\section*{A quantum-dot laser with a nitride mirror: from linewidths to parameters}

A quantum-dot amplifier is closed at one end by a silicon nitride cavity that acts as a dispersive mirror. Three quantities of this laser are unknown: the half-width $\gamma$ of the mirror resonance, the round-trip time $\tau_{\mathrm{in}}$ of the gain section, and the linewidth enhancement factor $\alpha_H$. The task is to infer them from the readings below, which were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ll}
\hline
Reading & Value \\
\hline
Detuning $\delta/2\pi$ of the laser from the mirror resonance & 0.6 GHz \\
Linewidth $\Delta\nu_r$, laser at $\omega_m-\delta$ (red side) & 17.6 kHz \\
Linewidth $\Delta\nu_b$, laser at $\omega_m+\delta$ (blue side) & 40.4 kHz \\
Linewidth $\Delta\nu_0$ with a flat mirror & 1200 kHz \\
Reflectance ratio $q=|r(\omega_m\pm\delta)|^2/|r(\omega_m)|^2$ & 0.735 \\
\hline
\end{tabular}
\end{center}

The flat mirror has a frequency-independent reflectance equal to $|r(\omega_m\pm\delta)|^2$. The photon number, the spontaneous emission and $\tau_{\mathrm{in}}$ are the same in all three runs. Each linewidth has a relative standard uncertainty of 3\,\%, and $q$ has one of 1\,\%. These include rounding and are independent. The detuning is taken as exact.

\subsection*{Step 1: fix the signs}

The field is $A(t)\,e^{-i\omega_0 t}$, and the mirror is $r(\omega)=|r|e^{i\phi}$. Write $\rho=\ln|r|$, with primes for derivatives with respect to $\omega$ at $\omega_0$.

\textbf{Predict.} The mirror stores light before returning it. Is $\phi'$ positive or negative?

\textbf{Answer.} A reflected pulse has spectral components with phase $\phi(\omega)-\omega t$. This phase is stationary at $t=\phi'$, so a delay means $\phi'>0$. By the same rule the gain section contributes a phase whose derivative is $+\tau_{\mathrm{in}}$.

When carriers change the logarithm of the round-trip field gain by a real amount $\kappa$, they also change the round-trip phase by $-\alpha_H\kappa$. This defines $\alpha_H$: it is positive if the refractive index falls as the gain rises.

\subsection*{Step 2: balance one round trip}

Let $A=e^{u-i\theta}$. The instantaneous frequency is then $\omega_0+\dot\theta$, and the complex frequency shift is $i\dot A/A=\dot\theta+i\dot u$. Assume a single stable mode, a gain that is flat in frequency across the mirror resonance at fixed carrier density, and fluctuations slow enough for a first-order expansion of $\ln r$. Spontaneous emission adds $n=n_1+in_2$ per round trip, relative to the field. The steady field reproduces itself after each round trip, so the first-order deviations must cancel:
\begin{equation}
\left[\rho'+i(\tau_{\mathrm{in}}+\phi')\right](\dot\theta+i\dot u)+\kappa(1-i\alpha_H)+n=0 .
\label{eq:balance}
\end{equation}
The real and imaginary parts are
\begin{equation}
\begin{aligned}
\rho'\dot\theta-(\tau_{\mathrm{in}}+\phi')\dot u+\kappa+n_1&=0,\\
(\tau_{\mathrm{in}}+\phi')\dot\theta+\rho'\dot u-\alpha_H\kappa+n_2&=0 .
\end{aligned}
\label{eq:parts}
\end{equation}

\textbf{Predict.} The carrier response $\kappa$ is not measured. Which combination of the two lines removes it?

\textbf{Answer.} Add $\alpha_H$ times the first line to the second. The terms in $\dot u$ are derivatives of a stationary amplitude fluctuation, so their spectral density vanishes at zero frequency. What remains there is
\begin{equation}
\dot\theta=-\frac{n_2+\alpha_H n_1}{\tau_{\mathrm{in}}F},\qquad
F=1+\frac{1}{\tau_{\mathrm{in}}}\left(\frac{d\phi}{d\omega}+\alpha_H\frac{d\ln|r|}{d\omega}\right).
\label{eq:F}
\end{equation}
Reversing the time convention to $e^{+i\omega t}$ reverses the sign of $\phi$, and with it the sign written before $d\phi/d\omega$. The magnitude $|r|$ is unchanged, so the second term keeps its plus sign for $\alpha_H$ as defined in Step 1.

\subsection*{Step 3: turn frequency noise into linewidth}

Let $n_1$ and $n_2$ be independent Gaussian noises, each with correlation $S_n\,\delta_{\mathrm D}(t-t')$, where $\delta_{\mathrm D}$ is the Dirac delta function. At low frequency $\dot\theta$ is then white, with density
\begin{equation}
S=\frac{(1+\alpha_H^2)S_n}{\tau_{\mathrm{in}}^2F^2}.
\end{equation}
The phase variance grows as $S|t|$. With intensity fluctuations left out, and a coherence time long compared with the settling time of the laser, the field correlation decays as $e^{-S|t|/2}$. Its spectrum is a Lorentzian of full width $S/2\pi$ in ordinary frequency.

\textbf{Predict.} By what factor does the dispersive mirror change the linewidth?

\textbf{Answer.} A flat mirror has $\phi'=\rho'=0$, hence $F=1$. At equal $S_n$, $\tau_{\mathrm{in}}$ and $\alpha_H$,
\begin{equation}
\Delta\nu=\frac{\Delta\nu_0}{F^2}.
\label{eq:width}
\end{equation}

\subsection*{Step 4: give the mirror a shape}

Model the nitride cavity as a single resonance joined directly to the gain section:
\begin{equation}
r(\omega)=\frac{r_m}{1-ix},\qquad x=\frac{\omega-\omega_m}{\gamma}.
\end{equation}
Here $r_m$ is constant and $\gamma$ is the half-width at half maximum of $|r|^2$. Differentiating $\ln r$ gives
\begin{equation}
\phi'=\frac{1}{\gamma(1+x^2)},\qquad
\rho'=-\frac{x}{\gamma(1+x^2)},
\end{equation}
and therefore
\begin{equation}
F(x)=1+\frac{1}{\gamma\tau_{\mathrm{in}}}\,\frac{1-\alpha_Hx}{1+x^2}.
\label{eq:Fx}
\end{equation}

\textbf{Predict.} The red-side line in the table is the narrower one. What does this say about the sign of $\alpha_H$?

\textbf{Answer.} The delay is equal at $\pm x$, while the slope of $|r|$ changes sign. A narrower line at negative $x$ requires $\alpha_H>0$.

\subsection*{Step 5: invert}

Take the positive roots, $F_r=\sqrt{\Delta\nu_0/\Delta\nu_r}$ and $F_b=\sqrt{\Delta\nu_0/\Delta\nu_b}$, with $F>0$ as a premise. The data give $F_r=8.26$ and $F_b=5.45$.

\textbf{Predict.} Which combination of $F_r$ and $F_b$ is free of $\alpha_H$?

\textbf{Answer.} Their mean. Let $X=\delta/\gamma>0$ and define
\begin{equation}
M=\frac{F_r+F_b}{2}-1=\frac{1}{\gamma\tau_{\mathrm{in}}(1+X^2)},\qquad
D=\frac{F_r-F_b}{2}=\alpha_HXM .
\end{equation}
The reflectance ratio is $q=1/(1+X^2)$, so the three unknowns follow in turn:
\begin{equation}
X=\sqrt{\frac1q-1},\qquad \gamma=\frac{\delta}{X},\qquad
\tau_{\mathrm{in}}=\frac{q}{\gamma M},\qquad
\alpha_H=\frac{D}{MX}.
\label{eq:inverse}
\end{equation}
With $M=5.85$, $D=1.40$ and $X=0.600$, the estimates are $\gamma/2\pi=0.999$ GHz, $\tau_{\mathrm{in}}=20.0$ ps and $\alpha_H=0.399$. Three numbers, $F_r$, $F_b$ and $q$, have fixed three unknowns, so the fit leaves no residual with which to test the model.

\textbf{Predict.} Suppose the scale for $\delta$ were wrong by a common factor on both sides. Which estimates would change?

\textbf{Answer.} $\gamma$ would change in proportion to $\delta$, and $\tau_{\mathrm{in}}$ in inverse proportion. $\alpha_H$ would stay the same, because $X$ comes from $q$ alone.

\subsection*{Step 6: carry the errors through}

Let $e_0,e_r,e_b,e_q$ be small relative errors in $\Delta\nu_0,\Delta\nu_r,\Delta\nu_b,q$. To first order,
\begin{equation}
dF_r=\tfrac12F_r(e_0-e_r),\qquad dF_b=\tfrac12F_b(e_0-e_b),\qquad
\frac{dX}{X}=-\frac{e_q}{2(1-q)} .
\end{equation}
Inserting these in \eqref{eq:inverse} gives
\begin{equation}
\begin{aligned}
\frac{d\gamma}{\gamma}&=\frac{e_q}{2(1-q)},\\
\frac{d\tau_{\mathrm{in}}}{\tau_{\mathrm{in}}}&=
-\frac{M+1}{2M}e_0+\frac{F_r}{4M}e_r+\frac{F_b}{4M}e_b+\frac{1-2q}{2(1-q)}e_q,\\
\frac{d\alpha_H}{\alpha_H}&=
-\frac{e_0}{2M}-\frac{F_r(F_b-1)}{4MD}e_r+\frac{F_b(F_r-1)}{4MD}e_b+\frac{e_q}{2(1-q)} .
\end{aligned}
\label{eq:errors}
\end{equation}
The coefficients for these data are:
\begin{center}
\begin{tabular}{lrrrr}
\hline
Relative error of & $e_0$ & $e_r$ & $e_b$ & $e_q$ \\
\hline
$\gamma$ & 0 & 0 & 0 & 1.89 \\
$\tau_{\mathrm{in}}$ & −0.585 & 0.353 & 0.233 & −0.887 \\
$\alpha_H$ & −0.0854 & −1.12 & 1.20 & 1.89 \\
\hline
\end{tabular}
\end{center}

Independent errors add in quadrature: multiply each coefficient by its standard uncertainty, square, sum, and take the root. The results are
\begin{equation}
\begin{aligned}
\gamma/2\pi&=0.999\pm0.019\ \mathrm{GHz},\\
\tau_{\mathrm{in}}&=20.0\pm0.5\ \mathrm{ps},\\
\alpha_H&=0.399\pm0.021.
\end{aligned}
\end{equation}

\textbf{Predict.} A small $\alpha_H$ makes $D$ small, and two coefficients in \eqref{eq:errors} contain $1/D$. Does the absolute uncertainty of $\alpha_H$ diverge as $\alpha_H\to0$?

\textbf{Answer.} No. Multiplying by $\alpha_H=D/(MX)$ cancels the $1/D$. At fixed $M$ and $X$, with a common linewidth uncertainty $\sigma_\nu$,
\begin{equation}
\sigma(\alpha_H)\;\longrightarrow\;\frac{M+1}{4MX}\,\sqrt2\,\sigma_\nu
\qquad(\alpha_H\to0).
\label{eq:floor}
\end{equation}
The terms in $e_0$ and $e_q$ vanish in this limit, because their relative coefficients stay finite. For the present $M$, $X$ and $\sigma_\nu$ the limit is 0.021. The inferred $\alpha_H$ is 19 times as large, so these data distinguish it from zero.

\subsection*{Step 7: use the inferred parameters}

\textbf{Predict.} The mirror delay peaks at $x=0$. Does $F$ peak there too?

\textbf{Answer.} Setting the derivative of \eqref{eq:Fx} to zero gives $\alpha_Hx^2-2x-\alpha_H=0$. The negative root is the maximum:
\begin{equation}
x_*=\frac{1-\sqrt{1+\alpha_H^2}}{\alpha_H},\qquad
F(x_*)=1+\frac{1+\sqrt{1+\alpha_H^2}}{2\gamma\tau_{\mathrm{in}}}.
\end{equation}
At the other root $F<1$, and far from resonance $F\to1$. For the inferred parameters the peak lies 192 MHz below the mirror resonance, with $F=9.27$. There the linewidth is smaller by a factor $F^2=85.9$ than with a flat mirror of the same reflectance as the nitride mirror at that frequency, at equal photon number and spontaneous emission.

At which detunings does the mirror narrow the line, and how does $\alpha_H$ change the answer? The plot shows $F$ against the laser detuning at the inferred $\gamma/2\pi=0.999$ GHz and $\tau_{\mathrm{in}}=20.0$ ps, for the inferred $\alpha_H=0.399$ and for $\alpha_H=0$; the two points are $F_r$ and $F_b$, which the first curve meets by construction. With $\alpha_H=0$ the curve is symmetric and stays above 1, whereas the inferred $\alpha_H$ moves the maximum to the red side and takes $F$ below 1, where the mirror broadens the line, beyond 2.50 GHz on the blue side.

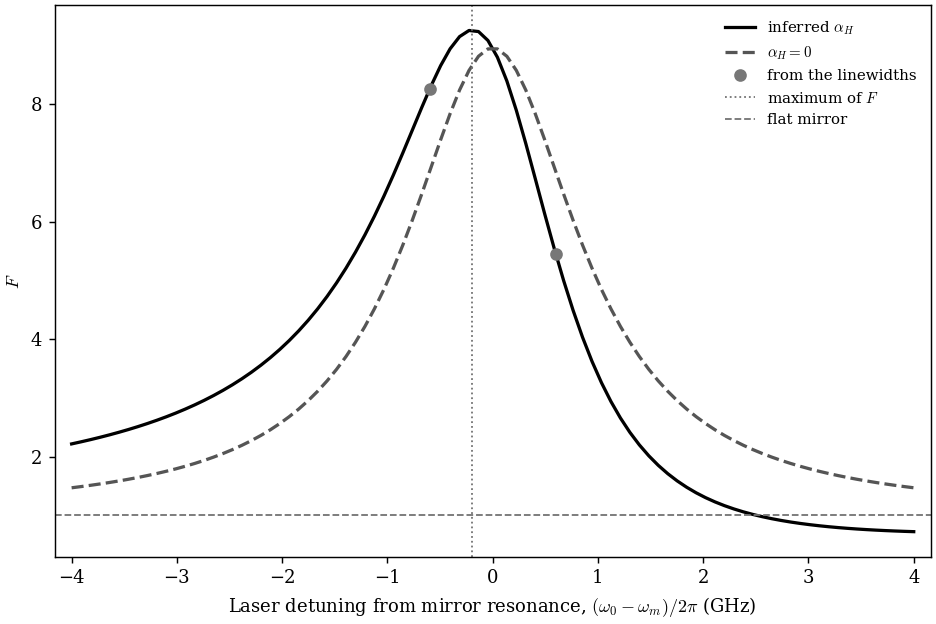

